\section*{Isotherm and adiabat bounds for a patterned bonding stack}

\paragraph{``The resistance of the cell.''}
The phrase needs a boundary-value problem behind it. The cell has a connected footprint $A$ of area $S$ and a height $0<z<H$. Layer $i$ has thickness $t_i$ and an isotropic conductivity $k_i(x,y)>0$, which is piecewise constant in the plane and independent of $z$ within the layer and of temperature. We write $k$ for the conductivity at a general point. Heat flow is steady and the cell contains no source. Temperature and normal heat flux are continuous at every internal boundary, so there is no contact resistance. The side walls are insulated. The face $z=0$ is held at the uniform temperature $\Theta>0$ and the face $z=H$ at zero, both counted from the colder face.

With $T$ the resulting temperature and $\mathbf q=-k\nabla T$ the heat flux,
\begin{equation}
\nabla\cdot\mathbf q=0,\qquad Q=\int_A q_z\,dA,\qquad R=\frac{\Theta}{Q}.
\label{eq:def}
\end{equation}
The claim is $R_{\mathrm{iso}}\le R\le R_{\mathrm{ad}}$, where
\begin{equation}
R_{\mathrm{iso}}=\sum_i\frac{t_i}{\int_A k_i\,dA},\qquad
R_{\mathrm{ad}}=\left[\int_A\frac{dA}{\sum_i t_i/k_i}\right]^{-1}.
\label{eq:claim}
\end{equation}

\paragraph{``The heat current $Q$.''}
At which height is it taken? Integrate $\nabla\cdot\mathbf q=0$ over the slab between two heights. The side walls pass no heat, so the currents through the two cross-sections are equal, and $Q$ is the same at every height.

The proof also needs $Q$ as a volume integral. Since $\nabla\cdot\mathbf q=0$, the divergence theorem gives
\begin{equation}
\int k|\nabla T|^2\,dV=-\int\mathbf q\cdot\nabla T\,dV
=-\oint T\,\mathbf q\cdot\mathbf n\,dS .
\end{equation}
Internal boundaries contribute nothing, because $T$ and the normal flux are continuous there. The sides contribute nothing because $\mathbf q\cdot\mathbf n=0$, and the cold face nothing because $T=0$. On the hot face the outward normal points down, so $\mathbf q\cdot\mathbf n=-q_z$. Hence
\begin{equation}
\int k|\nabla T|^2\,dV=\Theta Q=\frac{\Theta^2}{R}=RQ^2 .
\label{eq:energy}
\end{equation}
The form $\Theta^2/R$ suits comparisons at fixed temperature drop, and the form $RQ^2$ suits comparisons at fixed current. This difference puts the two bounds on opposite sides of $R$.

\paragraph{``Make each plane isothermal.''}
Why does this lower the resistance? Let $v$ be a continuous, piecewise smooth temperature field with the same face values as $T$. It need not satisfy any heat balance. Put $w=v-T$, which vanishes on both faces. Then
\begin{equation}
\int k|\nabla v|^2dV=\frac{\Theta^2}{R}
-2\int\mathbf q\cdot\nabla w\,dV+\int k|\nabla w|^2dV .
\label{eq:dirichlet}
\end{equation}
The middle integral equals $\oint w\,\mathbf q\cdot\mathbf n\,dS$. It is zero, because $w=0$ on the faces and $\mathbf q\cdot\mathbf n=0$ on the sides. The last integral is not negative, so
\begin{equation}
\frac{\Theta^2}{R}\le\int k|\nabla v|^2\,dV .
\end{equation}

Now choose $v=u(z)$, a field whose horizontal planes are isothermal. Define $g_i=\int_A k_i\,dA$, and let $u$ fall linearly by $\delta_i$ across layer $i$, with
\begin{equation}
\delta_i=\Theta\,\frac{t_i/g_i}{\sum_j t_j/g_j},\qquad \sum_i\delta_i=\Theta .
\end{equation}
The comparison integral is
\begin{equation}
\sum_i\frac{g_i\delta_i^2}{t_i}
=\frac{\Theta^2}{\sum_i t_i/g_i}=\frac{\Theta^2}{R_{\mathrm{iso}}} .
\label{eq:isoenergy}
\end{equation}
Therefore $1/R\le 1/R_{\mathrm{iso}}$, which is the lower bound $R\ge R_{\mathrm{iso}}$.

\paragraph{``Add the layers in series.''}
Two points are hidden here. First, it suffices to make the layer interfaces isothermal. Between two isothermal faces, a temperature linear in $z$ solves the heat equation, because $k_i$ does not depend on $z$ and there is no lateral gradient. The layer then has conductance $g_i/t_i$, and all planes inside it are isothermal as well.

Second, no other division of the drop gives a better bound. For any $\delta_i$ with sum $\Theta$, the Cauchy--Schwarz inequality gives
\begin{equation}
\Theta^2=\Big(\sum_i\delta_i\Big)^2\le
\Big(\sum_i\frac{g_i\delta_i^2}{t_i}\Big)\Big(\sum_i\frac{t_i}{g_i}\Big),
\end{equation}
so the comparison integral is at least $\Theta^2/R_{\mathrm{iso}}$, the value reached in (\ref{eq:isoenergy}).

\paragraph{``Forbid lateral flow.''}
Here the comparison field is a flux. Let $\mathbf p$ be free of divergence, pass no heat through the sides and carry the same total current $Q$. It need not come from any temperature. Put $\mathbf d=\mathbf p-\mathbf q$, which carries zero net current. By (\ref{eq:energy}),
\begin{equation}
\int\frac{|\mathbf p|^2}{k}\,dV=RQ^2
-2\int\nabla T\cdot\mathbf d\,dV+\int\frac{|\mathbf d|^2}{k}\,dV .
\label{eq:thomson}
\end{equation}
The middle integral equals $\oint T\,\mathbf d\cdot\mathbf n\,dS$. The sides and the cold face contribute nothing, and the hot face contributes $-\Theta\int_A d_z\,dA=0$. Here the uniform temperature of the hot face is essential: it lets $\Theta$ leave the integral. Thus
\begin{equation}
RQ^2\le\int\frac{|\mathbf p|^2}{k}\,dV .
\end{equation}

Choose the vertical flux $\mathbf p=(0,0,j(x,y))$. It may jump at the vertical wall of a via or bump, because it runs parallel to that wall and has no normal component there. At a horizontal interface its normal component is continuous, because $j$ does not depend on $z$. With the column resistance times area
\begin{equation}
r(x,y)=\sum_i\frac{t_i}{k_i(x,y)},\qquad
j=Q\,\frac{1/r}{\int_A dA/r},
\end{equation}
the comparison integral becomes
\begin{equation}
\int_A r j^2\,dA=\frac{Q^2}{\int_A dA/r}=Q^2R_{\mathrm{ad}} .
\label{eq:adenergy}
\end{equation}
Hence $R\le R_{\mathrm{ad}}$. The product $jr=QR_{\mathrm{ad}}$ is the same for every column, so this flux is that of separate columns connected in parallel between the two faces.

\paragraph{``Between.''}
When are the end values attained? If $R=R_{\mathrm{iso}}$, the last term of (\ref{eq:dirichlet}) vanishes for $v=u$, so $T=u$ depends on $z$ alone. If $R=R_{\mathrm{ad}}$, the last term of (\ref{eq:thomson}) vanishes, so $\mathbf q=\mathbf p$ is vertical. Then $T$ has no lateral gradient and, since $A$ is connected, again depends on $z$ alone.

In both cases $q_z=-k_i\,dT/dz$ and $Q=-g_i\,dT/dz$, so $k_i/g_i=q_z/Q$. A vertical flux free of divergence does not change with height, and therefore
\begin{equation}
\frac{k_i(x,y)}{g_i}=f(x,y)\quad\mbox{for every layer } i .
\label{eq:equal}
\end{equation}
Conversely, (\ref{eq:equal}) gives $r=f^{-1}\sum_i t_i/g_i$. Since $\int_A f\,dA=1$, it follows that $R_{\mathrm{ad}}=R_{\mathrm{iso}}$. The three resistances thus coincide when the layer patterns are proportional to one another, and otherwise both inequalities are strict.

\paragraph{``Lateral flow decides where.''}
A lumped network makes this explicit. Divide one interface plane into two isothermal patches. Conductances $a_1,a_2$ join them to the hot face, $b_1,b_2$ join them to the cold face, and $G$ joins them to each other. With $s_n=a_n+b_n$, the heat balances are
\begin{equation}
(s_1+G)T_1-GT_2=a_1\Theta,\qquad (s_2+G)T_2-GT_1=a_2\Theta .
\end{equation}
Solving them and dividing the current $b_1T_1+b_2T_2$ by $\Theta$ gives the conductance
\begin{equation}
K(G)=\frac{s_1s_2K_{\mathrm{ad}}+G(s_1+s_2)K_{\mathrm{iso}}}{s_1s_2+G(s_1+s_2)},
\label{eq:ladder}
\end{equation}
\begin{equation}
K_{\mathrm{ad}}=\frac{a_1b_1}{s_1}+\frac{a_2b_2}{s_2},\qquad
K_{\mathrm{iso}}=\frac{(a_1+a_2)(b_1+b_2)}{s_1+s_2}.
\end{equation}
This is a weighted mean. It starts at $K_{\mathrm{ad}}$ for $G=0$ and tends to $K_{\mathrm{iso}}$ as $G\to\infty$. The two ends are ordered, because
\begin{equation}
K_{\mathrm{iso}}-K_{\mathrm{ad}}=\frac{(a_1b_2-a_2b_1)^2}{s_1s_2(s_1+s_2)}\ge0 .
\end{equation}

\paragraph{``Offset.''}
Which bound notices it? Take two layers. The first is a die slice of conductivity $k_s$ with a via of conductivity $k_v>k_s$ and area $A_v$. The second is a fill of conductivity $k_f$ with a bump of conductivity $k_b>k_f$ and area $A_b$. Let $o$ be the area in which via and bump overlap in plan view. The integrals $g_1$ and $g_2$ do not contain $o$, so $R_{\mathrm{iso}}$ is blind to the offset. For the columns define
\begin{equation}
\rho=\frac{t_1}{k_v}+\frac{t_2}{k_b},\quad
\alpha=t_1\Big(\frac1{k_s}-\frac1{k_v}\Big),\quad
\beta=t_2\Big(\frac1{k_f}-\frac1{k_b}\Big).
\end{equation}
Adding the four kinds of column gives
\begin{equation}
\frac1{R_{\mathrm{ad}}}=\frac{o}{\rho}+\frac{A_v-o}{\rho+\beta}
+\frac{A_b-o}{\rho+\alpha}+\frac{S-A_v-A_b+o}{\rho+\alpha+\beta}.
\label{eq:columns}
\end{equation}
Its derivative with respect to $o$ is
\begin{equation}
\frac{d}{do}\frac1{R_{\mathrm{ad}}}
=\frac{\alpha\beta\,(2\rho+\alpha+\beta)}{\rho(\rho+\alpha)(\rho+\beta)(\rho+\alpha+\beta)}>0 ,
\label{eq:overlap}
\end{equation}
where the common denominator was formed with $(\rho+\alpha)(\rho+\beta)-\rho(\rho+\alpha+\beta)=\alpha\beta$. Moving the bump off the via therefore raises the upper bound.

\paragraph{``In numbers.''}
A model cell has a square footprint of side 40 $\mu$m. The die slice is 50 $\mu$m thick and holds one copper via of diameter 10 $\mu$m. The bonding layer is 15 $\mu$m thick and holds one microbump of diameter 20 $\mu$m. Both are circular cylinders with axes on the midline of the cell, the bump at 13 $\mu$m and the via at 32 $\mu$m from one side wall, so they do not overlap and $o=0$. The assumed conductivities are $k_v=$ 400, $k_s=$ 120, $k_b=$ 50 and $k_f=$ 0.5 W/(m\,K). The results are those of this model. Its columns are:

\begin{center}
\begin{tabular}{lcc}
Column & Area ($\mu$m$^2$) & $r$ (mm$^2$\,K/W)\\
\hline
via and fill & 78.5 & 30.1\\
die and bump & 314.2 & 0.717\\
die and fill & 1207.3 & 30.4
\end{tabular}
\end{center}

Layers in series give $R_{\mathrm{iso}}=$ 1.15 K/mW, and columns in parallel give $R_{\mathrm{ad}}=$ 2.08 K/mW. From a die--bump column to a die--fill column $k_1$ stays the same while $k_2$ changes, so (\ref{eq:equal}) fails and the true resistance lies strictly between these values. For a heat current of 2 mW, the temperature drop across the cell lies between 2.30 K and 4.16 K.

With the via placed wholly under the bump, $o=A_v$. The lower bound is unchanged and the upper bound becomes 1.80 K/mW. The intervals of the two layouts overlap, so the bounds alone do not decide which layout has the smaller true resistance.

How does the fill conductivity affect the distance between the bounds? The figure shows them for both layouts as $k_f$ rises to $k_b$, with the dimensions of the cell and $k_v=$ 400, $k_s=$ 120 and $k_b=$ 50 W/(m\,K) held fixed. The intervals narrow as the fill conducts better, and at $k_f=k_b$ the two upper bounds coincide and lie close to the common lower bound.

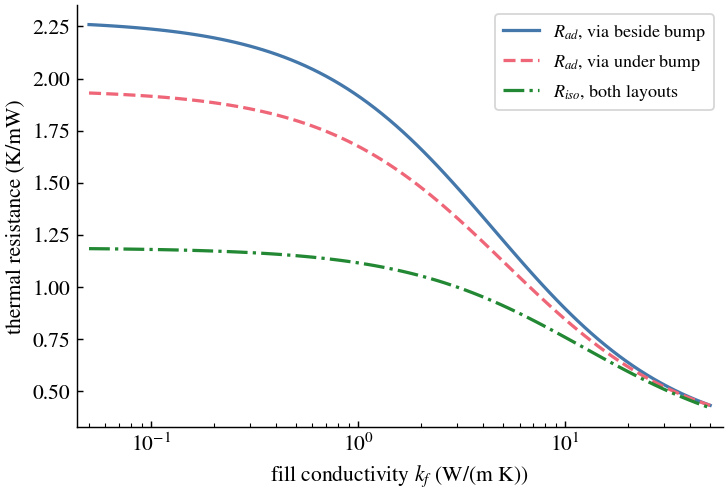

